QUESTION: Where does the π⁴ in diamond's T³ heat capacity come from?

The Debye model gives C = (12π⁴/5) R (T/θ)³ per mole of atoms at low temperature. My notes get the π⁴ by writing "∫ x³/(eˣ − 1) dx = Γ(4) ζ(4)" and then quoting ζ(4) = π⁴/90. Could someone derive the general integrals, with eˣ − 1 and with eˣ + 1, and the formula for ζ(2n)? I'd like two proofs by different methods, what each one assumes, and the number for diamond at 50 K.

ANSWER

The π⁴ comes from the complete Bose integral at s = 4, whose value is π⁴/15. The general statements are

(1) ∫₀^∞ x^(s−1)/(eˣ − 1) dx = Γ(s) ζ(s), for s > 1

(2) ∫₀^∞ x^(s−1)/(eˣ + 1) dx = (1 − 2^(1−s)) Γ(s) ζ(s), for s > 0

(3) ζ(2n) = (−1)^(n+1) B₂ₙ (2π)^(2n) / (2 (2n)!), for n = 1, 2, 3, …

Conventions: ζ(s) = Σ k^(−s) over k ≥ 1 for s > 1, and its analytic continuation elsewhere. At s = 1 the right side of (2) means its limit, ln 2, because 1 − 2^(1−s) ≈ (s − 1) ln 2 and ζ(s) ≈ 1/(s − 1) there. The Bernoulli numbers are defined by x/(eˣ − 1) = Σ Bₘ xᵐ/m!, summed over m ≥ 0, so B₀ = 1, B₁ = −1/2, B₂ = 1/6, B₄ = −1/30.

DIAMOND FIRST

Per mole of atoms, the Debye model with Debye temperature θ has

C = 9R (T/θ)³ ∫₀^(θ/T) x⁴eˣ/(eˣ − 1)² dx.

Let θ/T → ∞ in the upper limit. Since eˣ/(eˣ − 1)² is minus the derivative of 1/(eˣ − 1), integration by parts gives

∫₀^∞ x⁴eˣ/(eˣ − 1)² dx = 4 ∫₀^∞ x³/(eˣ − 1) dx = 4 Γ(4) ζ(4).

The boundary term x⁴/(eˣ − 1) vanishes at both ends. Formula (3) with n = 2 gives ζ(4) = π⁴/90, so the integral is 4π⁴/15 and C = (12π⁴/5) R (T/θ)³.

For diamond I take θ = 2250 K (compiled value, Råsander 2015, temperature not stated). The model then gives, in J/(mol K):

T = 50 K: T³ law 0.02133, finite upper limit 0.02133
T = 100 K: T³ law 0.1706, finite upper limit 0.1706
T = 200 K: T³ law 1.365, finite upper limit 1.349

The integrand is positive, so extending the upper limit to infinity raises C. At 200 K it does so by 1.2 percent.

The two curves coincide at low temperature and separate as T rises, with the finite-limit result bending away below the straight line of the T³ law. They show diamond's heat capacity per mole of atoms against T on logarithmic axes, with θ fixed at 2250 K.

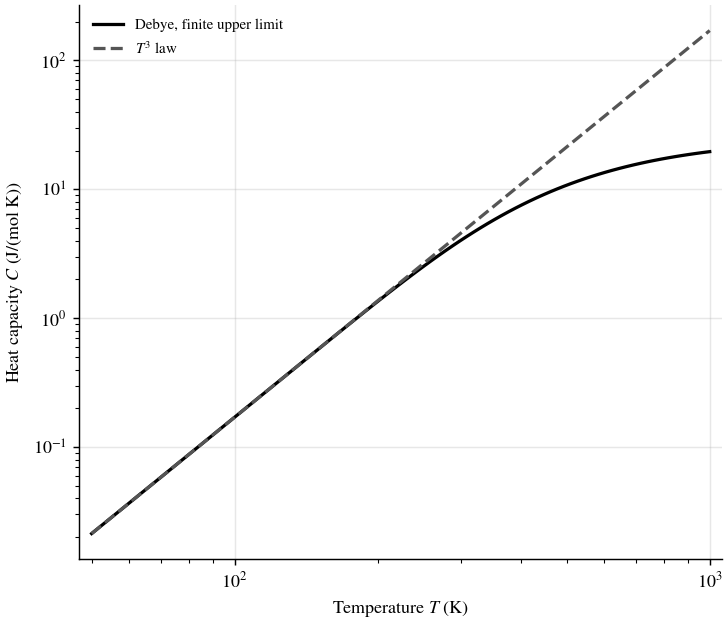

Now the two proofs of (1), (2) and (3).

ROUTE 1: EXPAND IN EXPONENTIALS, THEN USE A FOURIER SERIES

Bose integral. For x > 0 the geometric series gives 1/(eˣ − 1) = Σ e^(−kx), k ≥ 1. All terms are positive, so Tonelli's theorem allows integration term by term. Substituting y = kx in each term,

∫₀^∞ x^(s−1) e^(−kx) dx = Γ(s) k^(−s).

The sum over k converges for s > 1 and gives (1).

Fermi integral. Here the signs alternate, so keep the remainder. For a finite number K of terms,

Σ (−1)^(k−1) e^(−kx) = [1 − (−1)^K e^(−Kx)] / (eˣ + 1), k = 1 … K.

The remainder is at most e^(−Kx)/2 in size. Its contribution to the integral is therefore at most Γ(s) K^(−s)/2, which tends to 0 for every s > 0. Hence

∫₀^∞ x^(s−1)/(eˣ + 1) dx = Γ(s) η(s), with η(s) = 1 − 2^(−s) + 3^(−s) − …

For s > 1, subtracting twice the even terms from ζ(s) gives η(s) = ζ(s) − 2·2^(−s) ζ(s) = (1 − 2^(1−s)) ζ(s). The integral and the right side of (2) are both analytic for Re s > 0, the zero of 1 − 2^(1−s) at s = 1 cancelling the pole of ζ. They agree for s > 1, so they agree for all s > 0. This is (2).

Euler's formula. Define the Bernoulli polynomials by

x e^(tx)/(eˣ − 1) = Σ Bₘ(t) xᵐ/m!, so that Bₘ(0) = Bₘ.

Three properties follow from this generating function:

• Differentiating in t multiplies it by x, so Bₘ′(t) = m Bₘ₋₁(t) for m ≥ 1.
• Its values at t = 1 and t = 0 differ by x, so B₁(1) − B₁(0) = 1, and Bₘ(1) = Bₘ(0) for m ≥ 2.
• Its integral over t from 0 to 1 is 1, so Bₘ(t) has mean zero for m ≥ 1.

Let cₙ(k) = ∫₀¹ B₂ₙ(t) cos(2πkt) dt with k ≥ 1. Two integrations by parts give, for n = 1,

c₁(k) = 2/(2πk)²,

which comes from the jump of B₁. For n ≥ 2 the boundary terms cancel and

cₙ(k) = −2n(2n − 1)/(2πk)² · cₙ₋₁(k).

By induction cₙ(k) = (−1)^(n+1) (2n)!/(2πk)^(2n).

The periodic extension of B₂ₙ(t) from 0 ≤ t ≤ 1 is continuous and piecewise smooth, so its Fourier series converges to it at t = 0. The mean is zero and the sine terms vanish there, leaving

B₂ₙ = 2 Σ cₙ(k) = (−1)^(n+1) · 2 (2n)! ζ(2n)/(2π)^(2n).

Solving for ζ(2n) gives (3).

ROUTE 2: EXPAND IN POLES, THEN CONTINUE IN s

This route never expands in e^(−kx). Put

g(z) = 1/(e^z − 1) − 1/z + 1/2.

It is regular at z = 0 with g(0) = 0, and has simple poles of residue 1 at z = 2πik, k = ±1, ±2, …

Pole expansion. Take squares centred at 0 with half-side (2N + 1)π. On the horizontal sides e^w is negative, so |e^w − 1| > 1. On the vertical sides |e^w − 1| ≥ 1 − e^(−π). Thus g is bounded on all the squares by one constant, and the contour integral of g(w) z/[w(w − z)] tends to 0 as N → ∞. Its residues must then sum to zero. The residue at w = z is g(z), the one at w = 0 vanishes, and pairing the poles ±k gives

(4) g(z) = Σ 2z/(z² + 4π²k²), k ≥ 1.

Euler's formula. For |z| < 2π expand both sides of (4) in powers of z. By definition of the Bernoulli numbers the left side is Σ Bₘ z^(m−1)/m! over m ≥ 2. The right side is

Σ 2 (−1)^(n−1) ζ(2n) z^(2n−1)/(2π)^(2n), n ≥ 1.

Equating the coefficients of z^(2n−1) gives (3).

Bose integral. Call the left side of (1) M(s). For s > 1, split it at x = 1 and separate 1/x − 1/2 on the lower part:

M(s) = ∫₀¹ x^(s−1) g(x) dx + 1/(s − 1) − 1/(2s) + ∫₁^∞ x^(s−1)/(eˣ − 1) dx.

Since g(x) is proportional to x near 0, the right side continues M(s) to Re s > −1, with poles at s = 0 and s = 1. For −1 < s < 0 the two fractions equal ∫₁^∞ x^(s−1) (−1/x + 1/2) dx, so

M(s) = ∫₀^∞ x^(s−1) g(x) dx, for −1 < s < 0.

Insert (4). The terms are positive, so Tonelli's theorem applies again. With a = 2πk and x = a√u, each term is a beta integral:

∫₀^∞ 2x^s/(x² + a²) dx = a^(s−1) Γ((1+s)/2) Γ((1−s)/2) = π a^(s−1)/cos(πs/2).

Summing over k,

M(s) = π (2π)^(s−1) ζ(1 − s)/cos(πs/2).

Riemann's functional equation reads ζ(1 − s) = 2 (2π)^(−s) cos(πs/2) Γ(s) ζ(s). Inserting it leaves M(s) = Γ(s) ζ(s) for −1 < s < 0. Both sides are meromorphic for Re s > −1, so the equality extends to s > 1, where M(s) is the original integral. This is (1).

Fermi integral. Use the identity

1/(eˣ + 1) = 1/(eˣ − 1) − 2/(e^(2x) − 1).

For s > 1, substituting y = 2x in the last term gives M(s) − 2·2^(−s) M(s) = (1 − 2^(1−s)) M(s). Both sides of (2) are analytic for Re s > 0, so the result extends to s > 0.

WHAT EACH ROUTE ASSUMES

Route 1 assumes:
• Tonelli's theorem for the Bose series, and s > 1 so that its sum converges.
• The continuation of ζ to 0 < s ≤ 1, in the Fermi case.
• Pointwise convergence of the Fourier series of a continuous, piecewise smooth periodic function, for Euler's formula.

Route 2 assumes:
• The residue theorem, with the bound on the squares derived above.
• Tonelli's theorem for the pole series, with −1 < s < 0.
• The reflection formula Γ(p) Γ(1 − p) = π/sin(πp), used with p = (1 + s)/2.
• Uniqueness of analytic continuation, and Riemann's functional equation. The latter can be proved by Poisson summation of a Gaussian, without the Bose integral, so the argument is not circular.

The diamond numbers assume in addition the Debye model with a single θ, and the T³ column assumes the limit θ/T → ∞.